Dear colleague,

The fraction of NF₃ that your toroidal source destroys follows from two counts made on the same electrons: how many NF₃ molecules they break, and how many electron-ion pairs they make. The absorbed power fixes the second count, and the ratio of two rate coefficients converts it into the first. With $\eta$ the destroyed fraction, the result is

$$\ln\frac{1}{1-\eta}=\frac{k_d}{k_{iz}}\,\frac{P}{\varepsilon_T\,\dot N}. \tag{1}$$

Here $P$ is the power absorbed by the electrons, $\dot N$ the total number of molecules and atoms entering per second, $\varepsilon_T$ the energy spent per pair created, and $k_d$ and $k_{iz}$ the rate coefficients for dissociation of NF₃ and ionization of the carrier gas. I write the electron temperature $T_e$ as an energy, so Boltzmann's constant is absorbed in it. The elementary charge is $e$.

## Premises

1. **Geometry.** The plasma fills a ring of minor radius $a$ and major radius $R$, treated as a straight tube of length $2\pi R$ closed on itself. Gas enters at one point, splits equally into two arms and leaves at the opposite point.
2. **Steady, uniform conditions.** The gas density $n_g$, the gas temperature $T_g$ and $T_e$ are the same throughout the ring. The electron density $n_e$ varies across the tube but not along it.
3. **Plug flow.** The NF₃ fraction $x$ is uniform over each cross-section, and NF₃ moves along an arm with the flow alone.
4. **Trace residue.** NF₃ is so dilute that it alters neither $\dot N$ nor the production, loss and energy balance of the electrons. Attachment is thereby left out.
5. **Chemistry.** NF₃ disappears by electron-impact dissociation and does not re-form. Thus $\eta$ counts broken NF₃ molecules, whatever their fragments become.
6. **Carrier.** The carrier is a weakly ionized atomic gas, ionized by single electron collisions with ground-state atoms.
7. **Electrons.** Their energy distribution is Maxwellian, so each electron-impact rate coefficient is a function of $T_e$.
8. **Pair loss.** Each pair ends at the tube wall. None recombines in the volume or leaves with the gas.

## Step 1: destruction along an arm

Let $s$ be the distance along one arm, which carries $\dot N/2$. The flow of NF₃ through a cross-section is $x\dot N/2$. In a slice of length $ds$, the electrons break $k_d n_g x\,\lambda\,ds$ molecules per second, where $\lambda=\int n_e\,dA$ is the number of electrons per unit length. The NF₃ balance is therefore

$$\frac{\dot N}{2}\frac{dx}{ds}=-k_d n_g\lambda\,x. \tag{2}$$

Divide by $x$ and integrate over the arm length $\pi R$, from the inlet fraction $x_0$ to the outlet fraction $x_1$:

$$\ln\frac{x_0}{x_1}=\frac{2k_d n_g\lambda\pi R}{\dot N}=\frac{k_d n_g N_e}{\dot N},\qquad N_e=2\pi R\lambda. \tag{3}$$

$N_e$ is the number of electrons in the whole ring. The two arms are alike, so mixing their outflows leaves $x_1$ unchanged. Since $\dot N$ is the same at inlet and outlet, $x_1/x_0=1-\eta$, and

$$\ln\frac{1}{1-\eta}=\frac{k_d n_g N_e}{\dot N}. \tag{4}$$

## Step 2: the energy price of a pair

The ring creates

$$S=k_{iz}n_gN_e \tag{5}$$

pairs per second. In steady state the electrons lose energy as fast as they absorb it, through four channels:

- **Ionization** costs $E_{iz}$ per event.
- **Excitation**, lumped into one process with coefficient $k_x$, costs $E_x$ per event. This energy is not returned to the electrons.
- **Elastic recoil** costs an electron of kinetic energy $w$ on average $(2m/M)w$ per collision with an atom of mass $M$, where $m$ is the electron mass. This form takes the atoms as initially at rest and $m\ll M$. I take the coefficient $k_m$ for momentum transfer as independent of $w$. The Maxwellian mean $\langle w\rangle=\tfrac32T_e$ then gives an energy loss rate of $3(m/M)k_mn_gT_e$ per electron.
- **Wall loss** costs $c_wT_e$ per pair. This covers the kinetic energy the electron delivers and the energy the electrons spend on the field that drives the ion out. I take $c_w$ as a constant of the model.

Because each pair ends at the wall, the wall receives $S$ pairs per second. The sum is

$$P=n_gN_e\left[k_{iz}E_{iz}+k_xE_x+3\frac mM k_mT_e\right]+S\,c_wT_e. \tag{6}$$

Dividing by $S$ gives $P=\varepsilon_TS$, with

$$\varepsilon_T=E_{iz}+\frac{k_x}{k_{iz}}E_x+3\frac mM\frac{k_m}{k_{iz}}T_e+c_wT_e. \tag{7}$$

For a given carrier, $\varepsilon_T$ is thus a function of $T_e$.

## Step 3: the electrons cancel

From equation (5) and $P=\varepsilon_TS$,

$$n_gN_e=\frac{P}{\varepsilon_Tk_{iz}}. \tag{8}$$

Inserting this in equation (4) gives equation (1). Neither $n_g$ nor the volume remains as an explicit factor. At fixed $T_e$, a longer ring holds the gas for longer, but the same power then sustains a proportionally lower electron density. The product of density and residence time stays the same.

## Step 4: where pressure and size remain

They remain in $T_e$, which the pair balance determines. Let $\mu_i$ be the ion mobility, with ion diffusion dropped because the ions are taken as much colder than the electrons. The radial ion flux is $\Gamma=\mu_in_e\mathcal E$, where $\mathcal E$ is the radial field. Electrons are taken as mobile enough for their pressure gradient to balance the field force:

$$e n_e\mathcal E=-T_e\frac{dn_e}{dr}. \tag{9}$$

The plasma is quasineutral, and both species leave at the same rate, so

$$\Gamma=-\frac{\mu_iT_e}{e}\frac{dn_e}{dr}. \tag{10}$$

The outflow from each volume element equals the production in it:

$$\frac1r\frac{d}{dr}\left(r\frac{dn_e}{dr}\right)+q^2n_e=0,\qquad q^2=\frac{e\,k_{iz}n_g}{\mu_iT_e}. \tag{11}$$

The solution that is finite on the axis is $n_e\propto J_0(qr)$. I set $n_e=0$ at the wall. A density that is positive inside the tube then requires $qa=j_{01}$, the first zero of $J_0$, which is 2.405. With $K=\mu_in_g$ taken as constant for the given ion and gas, this condition becomes

$$\frac{k_{iz}(T_e)}{T_e}=\frac{K}{e}\left(\frac{j_{01}}{n_ga}\right)^2. \tag{12}$$

For the model form $k_{iz}=k_0e^{-E_{iz}/T_e}$, the left side has the derivative

$$\frac{d}{dT_e}\frac{k_{iz}}{T_e}=k_0\,\frac{E_{iz}-T_e}{T_e^3}\,e^{-E_{iz}/T_e}, \tag{13}$$

which is positive for $T_e<E_{iz}$. I use this branch, where equation (12) has at most one solution and $T_e$ falls when $n_ga$ rises.

This makes the role of volume precise. For a given carrier, pressure and tube radius act through the product $n_ga$, with $n_g=p/(k_BT_g)$ at pressure $p$. The major radius $R$ does not appear in equation (12), so lengthening the ring at fixed $P$, $\dot N$ and $n_ga$ leaves $\eta$ unchanged, even though the volume grows.

## What the law says about power

Define $P_*=\dot N\varepsilon_Tk_{iz}/k_d$. Equation (1) becomes

$$\eta=1-e^{-P/P_*}. \tag{14}$$

At fixed $T_e$, each additional $P_*\ln10$ of absorbed power reduces the surviving NF₃ tenfold. Doubling the total throughput doubles the power needed for the same $\eta$. Carrier gas counts in that throughput just as residue does.

## Your source at 3 mbar

Take a model ring at 300 Pa with $a$ = 2 cm, $R$ = 10 cm and an absorbed power of 3000 W. The total flow is 100 cm³/s, referred to 273.15 K and 1 atm, which gives $\dot N$ = 2.69 × 10²¹ s⁻¹. The inlet contains 100 ppm of NF₃ by number.

The following parameters are assumed, so the results belong to this model:

- The gas has $T_g$ = 1000 K, atomic mass $M$ = 40 amu and $K$ = 5 × 10²¹ V⁻¹ m⁻¹ s⁻¹.
- Ionization, excitation and NF₃ dissociation have coefficients $k_0e^{-E/T_e}$ with a common $k_0$ = 10⁻¹⁴ m³/s.
- Their energies $E$ are $E_{iz}$ = 16 eV, $E_x$ = 12 eV and $E_d$ = 9 eV, respectively.
- Elastic collisions have $k_m$ = 5 × 10⁻¹⁴ m³/s, and the wall coefficient is $c_w$ = 8.

**Temperature.** The gas density is 2.17 × 10²² m⁻³, and equation (12) gives $T_e$ = 1.50 eV.

**Rates and cost.** At this temperature $k_d/k_{iz}$ = 107, and equation (7) gives $\varepsilon_T$ = 215 eV per pair.

**Destruction.** The absorbed power corresponds to 6.97 eV per entering particle. Equation (1) then gives

$\ln[1/(1-\eta)]$ = 3.47, so $\eta$ = 96.9 %.

The outlet contains 3.10 ppm of NF₃. A further tenfold reduction takes an additional 1990 W.

**Check by residence time.** Equation (6) gives a mean electron density of 2.22 × 10¹⁹ m⁻³. The gas spends $\tau=n_gV/\dot N$ = 6.39 ms in the ring, whose volume is $V=2\pi^2Ra^2$. The product $k_d\bar n_e\tau$, with $\bar n_e$ the mean electron density, is 3.47, the same exponent as before.

**Check of two premises.** The ratio of electron to gas density is 0.00102, consistent with weak ionization. Breaking the NF₃ takes a fraction 1.25 × 10⁻⁴ of the absorbed power, consistent with leaving it out of equation (6).

**Effect of pressure.** Double the pressure and keep $P$, $\dot N$, $T_g$ and the ring unchanged. Equation (12) lowers $T_e$ to 1.31 eV. The ratio $k_d/k_{iz}$ rises to 208, while $\varepsilon_T$ rises to 334 eV. In this model the first increase outweighs the second: the exponent becomes 4.35, and $\eta$ rises to 98.7 %.

Pressure is varied in the plot of the exponent $\ln[1/(1-\eta)]$, with the absorbed power held at 3000 W, the total flow at 100 cm³/s, $T_g$ at 1000 K and the ring unchanged. With the full energy balance, the exponent passes through a maximum beyond the doubled pressure and then falls. Without elastic recoil it keeps rising over the plotted range, so in this model it is the recoil loss that ends the gain from pressure.

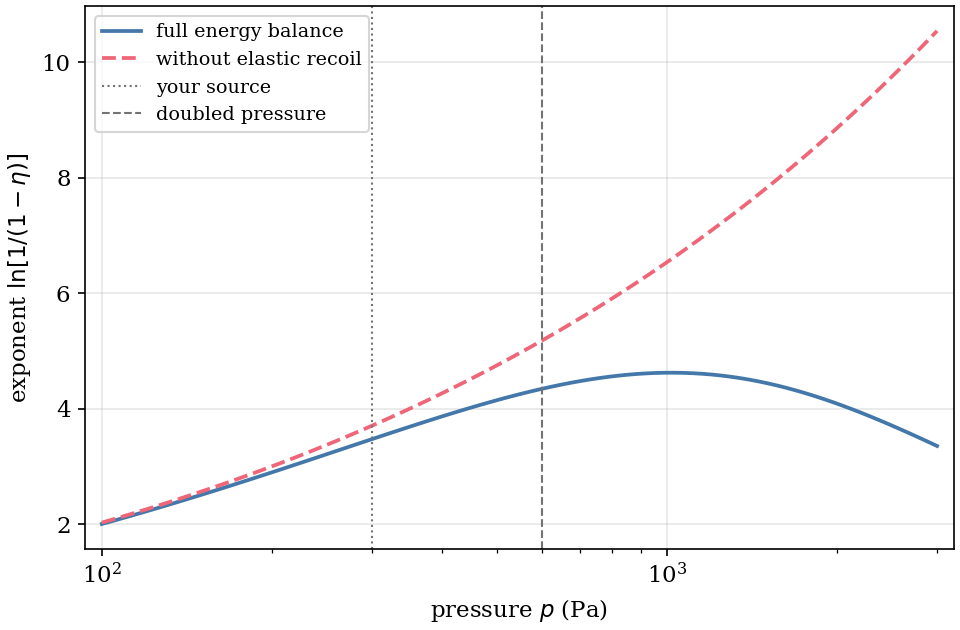

